\section{Hydride density of ideally terminated silicon and germanium faces}

A crystal with the diamond structure and cubic lattice constant $a$ is cut along a flat plane. Every atom keeps its bulk position, and every broken bond is closed by one hydrogen atom. The number of hydrogen atoms per unit area of the plane is then
\begin{equation}
N_{\mathrm H}(100)=\frac{4}{a^{2}},\qquad
N_{\mathrm H}(110)=\frac{2\sqrt2}{a^{2}},\qquad
N_{\mathrm H}(111)=\frac{4}{\sqrt3\,a^{2}} .
\label{eq:result}
\end{equation}
This is the model used here for a fin sidewall of (110) orientation after an HF-last clean. It applies to silicon or germanium when the crystal is described by the diamond structure with its own value of $a$.

The (111) result needs one more premise. The planes of atoms parallel to (111) are separated by wide and narrow gaps in alternation, and the cut is taken through a wide gap. Both derivations below show what this choice does.

\subsection{Geometry and conventions}

The diamond structure consists of two sublattices, A and B. With the cube edges as axes, the A sites are
\begin{equation}
\mathbf R=\frac a2(u,v,w),\qquad u,v,w\ \text{integers},\quad u+v+w\ \text{even}.
\label{eq:sites}
\end{equation}
Each A atom is bonded to four B atoms through the vectors
\begin{equation}
\begin{aligned}
\mathbf b_1&=\tfrac a4(1,1,1), & \mathbf b_2&=\tfrac a4(1,-1,-1),\\
\mathbf b_3&=\tfrac a4(-1,1,-1), & \mathbf b_4&=\tfrac a4(-1,-1,1).
\end{aligned}
\label{eq:bonds}
\end{equation}
Seen from a B atom, the four bond vectors are $-\mathbf b_1,\dots,-\mathbf b_4$. The unit vector $\mathbf n$ is normal to the face and points out of the crystal. Height means the component of a position along $\mathbf n$, and the rise of a bond is
\begin{equation}
p_i=\mathbf b_i\cdot\mathbf n .
\label{eq:rise}
\end{equation}

\subsection{Derivation 1: count the surface atoms and their missing neighbours}

This route finds the smallest repeating cell of the outermost atomic layer, counts the broken bonds in it, and divides by its area.

\textbf{The (100) face.} Here $\mathbf n=(1,0,0)$. The A layers lie at multiples of $a/2$, and the B layers lie midway between them, so neighbouring layers are $a/4$ apart. Every bond rises or falls by $a/4$, which is one layer spacing. A cut between two layers therefore takes bonds from the outermost layer and from no deeper one.

If the outermost layer is of type A, each of its atoms loses $\mathbf b_1$ and $\mathbf b_2$. If it is of type B, each atom loses $-\mathbf b_3$ and $-\mathbf b_4$. Both cases give two broken bonds per atom. The layer repeats under $\frac a2(0,1,1)$ and $\frac a2(0,1,-1)$. These vectors are perpendicular, each has length $a/\sqrt2$, and their cell holds one atom:
\begin{equation}
N_{\mathrm H}(100)=\frac{2}{a^2/2}=\frac4{a^2}.
\label{eq:d1a}
\end{equation}

\textbf{The (110) face.} Here $\mathbf n=(1,1,0)/\sqrt2$, and the rises are
\begin{equation}
p_1=\frac{a}{2\sqrt2},\qquad p_2=p_3=0,\qquad p_4=-\frac{a}{2\sqrt2}.
\label{eq:rise110}
\end{equation}
The A layers lie at multiples of $a/(2\sqrt2)$. Since $p_1$ equals this spacing, the B atoms lie in the same layers as the A atoms. Two of the four bonds of each atom run within its layer, one goes to the layer above and one to the layer below. In the outermost layer an A atom loses $\mathbf b_1$ and a B atom loses $-\mathbf b_4$, one bond each.

The layer repeats under $a(0,0,1)$ and $\frac a2(1,-1,0)$. These are perpendicular and span the area $a\cdot a/\sqrt2$. The cell holds one A atom and one B atom, so it has two broken bonds:
\begin{equation}
N_{\mathrm H}(110)=\frac{2}{a^2/\sqrt2}=\frac{2\sqrt2}{a^2}.
\label{eq:d1b}
\end{equation}

\textbf{The (111) face.} Here $\mathbf n=(1,1,1)/\sqrt3$, and
\begin{equation}
p_1=\frac{\sqrt3\,a}{4},\qquad p_2=p_3=p_4=-\frac{a}{4\sqrt3}.
\label{eq:rise111}
\end{equation}
Because $u+v+w$ is even, the A layers are $a/\sqrt3$ apart. Going outward from an A layer, the next B layer follows after the wide gap $\sqrt3a/4$, and the next A layer follows after the narrow gap $a/(4\sqrt3)$.

A cut through the wide gap leaves an A layer outermost. Each of its atoms loses $\mathbf b_1$, while its other three bonds lead down to the B layer below and survive. The B atoms in that layer keep all four bonds. The A layer repeats under $\frac a2(1,-1,0)$ and $\frac a2(0,1,-1)$. Both have length $a/\sqrt2$ and they enclose an angle whose sine is $\sqrt3/2$, so the cell has area $\sqrt3a^2/4$ and holds one atom:
\begin{equation}
N_{\mathrm H}(111)=\frac{1}{\sqrt3\,a^2/4}=\frac{4}{\sqrt3\,a^2}.
\label{eq:d1c}
\end{equation}

\subsection{Derivation 2: project the bulk bond density onto the cut}

This route needs no surface cell. It starts from the number of bonds per unit volume and asks how many of them a plane at height $z$ intersects.

A cube of volume $a^3$ contains four A atoms, and each A atom starts one bond of each orientation. The number of bonds of one orientation per unit volume is therefore
\begin{equation}
\nu=\frac4{a^3}.
\label{eq:nu}
\end{equation}
Let $D$ be the spacing of the A layers along $\mathbf n$. One layer then holds $\nu D$ A atoms per unit area. A bond of orientation $i$ that starts in the layer at height $kD$ covers the heights between $kD$ and $kD+p_i$. Let $\chi_i(z)$ be 1 when $z$ lies between 0 and $p_i$, and 0 otherwise. The number of such bonds cut per unit area is
\begin{equation}
N_i(z)=\nu D\sum_{k=-\infty}^{\infty}\chi_i(z-kD).
\label{eq:Ni}
\end{equation}
Averaging over one period joins the shifted intervals into a single integral over all heights:
\begin{equation}
\overline{N_i}=\frac1D\int_0^D N_i(z)\,dz
=\nu\int_{-\infty}^{\infty}\chi_i(z)\,dz=\nu\,|p_i| .
\label{eq:mean}
\end{equation}
The average over cutting heights thus follows from the bulk density and the projected bond length. What remains is to find how the cuts are distributed within a period.

\textbf{The (100) face.} The period is $D=a/2$. Bonds 1 and 2 cover the first half of each period, and bonds 3 and 4 cover the second half. At every height between layers two orientations are cut, each contributing $\nu D$. The total does not depend on $z$ and equals its average:
\begin{equation}
N_{\mathrm H}(100)=\nu\sum_{i=1}^4|p_i|=\frac4{a^3}\cdot4\cdot\frac a4=\frac4{a^2}.
\label{eq:d2a}
\end{equation}

\textbf{The (110) face.} The period is $D=a/(2\sqrt2)$, which equals $|p_1|$ and $|p_4|$. Each of these two orientations covers every period once, so its count is constant. Orientations 2 and 3 lie parallel to the plane and contribute nothing:
\begin{equation}
N_{\mathrm H}(110)=\frac4{a^3}\left(\frac{a}{2\sqrt2}+\frac{a}{2\sqrt2}\right)=\frac{2\sqrt2}{a^2}.
\label{eq:d2b}
\end{equation}

\textbf{The (111) face.} The period is $D=a/\sqrt3$. Orientation 1 covers the fraction $p_1/D=3/4$ of it, which is the wide gap. Orientations 2, 3 and 4 cover the remaining quarter, which is the narrow gap. In the wide gap the count therefore comes from orientation 1 alone. Its average over the full period is $\nu p_1=\sqrt3/a^2$, and all of this is concentrated in three quarters of the period:
\begin{equation}
N_{\mathrm H}(111)=\frac{\sqrt3/a^2}{3/4}=\frac4{\sqrt3\,a^2}.
\label{eq:d2c}
\end{equation}
In the narrow gap three orientations are cut at once, which gives $4\sqrt3/a^2$, three times as many. The weighted average of the two gaps agrees with the sum of $\nu|p_i|$ over all four orientations:
\begin{equation}
\frac34\cdot\frac{4}{\sqrt3\,a^2}+\frac14\cdot\frac{4\sqrt3}{a^2}
=\frac{2\sqrt3}{a^2}=\nu\sum_{i=1}^4|p_i| .
\label{eq:check}
\end{equation}

The count stays level on (100) and (110), whereas on (111) it alternates between a low value in the wide gap and one three times as high in the narrow gap. The curves give the number of cut bonds per unit area, multiplied by $a^2$, over two periods of the cutting height $z$, measured from an A layer in units of each face's own spacing $D$. The horizontal line at $2\sqrt3$ marks the (111) average, which neither gap attains.

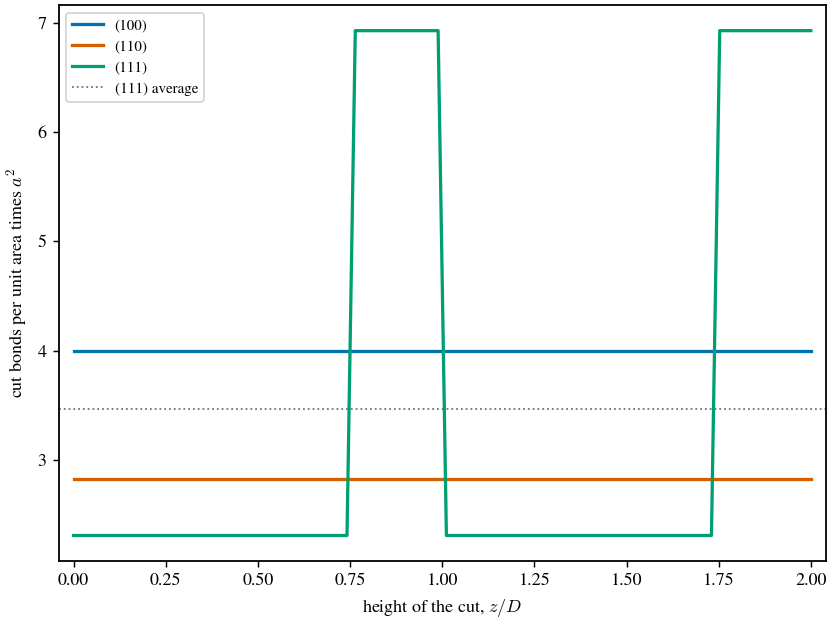

\subsection{What each route assumes}

\textbf{Both routes} assume the diamond structure, a flat face without steps, one hydrogen atom per broken bond, and no new bonds between surface atoms. If surface atoms do form $N_{\mathrm{new}}$ new bonds per unit area among themselves, each new bond uses up two broken ones, and the hydrogen density falls to $N_{\mathrm H}-2N_{\mathrm{new}}$. Both routes also place the (111) cut in the wide gap.

\textbf{Derivation 1} assumes that the outermost layer repeats with the translations of the bulk. It also needs to know which layers lose bonds, and this was settled by comparing bond rises with layer spacings. In return it shows how the hydrogen is distributed: two per surface atom on (100), one per surface atom on (110) and (111).

\textbf{Derivation 2} assumes that the crystal before the cut is periodic along $\mathbf n$ and that each bond is a straight segment between its two atoms. It uses the volume density of bonds and the layer spacing, but no surface cell. The average in (\ref{eq:mean}) gives the density of a particular cut directly when the total count is the same at every height, as on (100) and (110). On (111) the count depends on height, and the position of the cut has to enter.

\subsection{Numbers for a fin sidewall}

The table evaluates (\ref{eq:result}) for two model crystals with assumed lattice constants of 0.54 nm (model 1) and 0.57 nm (model 2). The densities belong to these models.

\begin{center}
\begin{tabular}{lccc}
\hline
Face & H per surface atom & Model 1 (nm$^{-2}$) & Model 2 (nm$^{-2}$)\\
\hline
(100) & 2 & 13.7 & 12.3\\
(110) & 1 & 9.70 & 8.71\\
(111) & 1 & 7.92 & 7.11\\
\hline
\end{tabular}
\end{center}

Consider a fin of model 1 that runs along $[1\bar10]$, with a (001) top and two sidewalls of (110) type. Cubic symmetry gives the top the (100) density. Inversion about the midpoint of a bond exchanges A and B and reverses $\mathbf n$, so the two sidewalls have equal densities. For height $H$ and width $W$, adding the faces without a correction for the edges gives the hydrogen count per unit fin length:
\begin{equation}
\Lambda=2H\,\frac{2\sqrt2}{a^2}+W\,\frac{4}{a^2}.
\label{eq:fin}
\end{equation}
With $H=$ 40 nm and $W=$ 6 nm, the sidewalls carry 776 hydrogen atoms per nanometre of length and the top carries 82.3.

The face also matters when a measured hydrogen density is converted to a coverage. Let a flat (110) monitor of model 1 give a reading of 8.4 nm$^{-2}$, all of it hydrogen on broken bonds. Divided by the (110) density, this is a coverage of 0.866 per broken bond. Dividing by the (100) density instead would give 0.612, too low by the factor $1/\sqrt2$. A sidewall coverage must therefore be referred to $2\sqrt2/a^2$.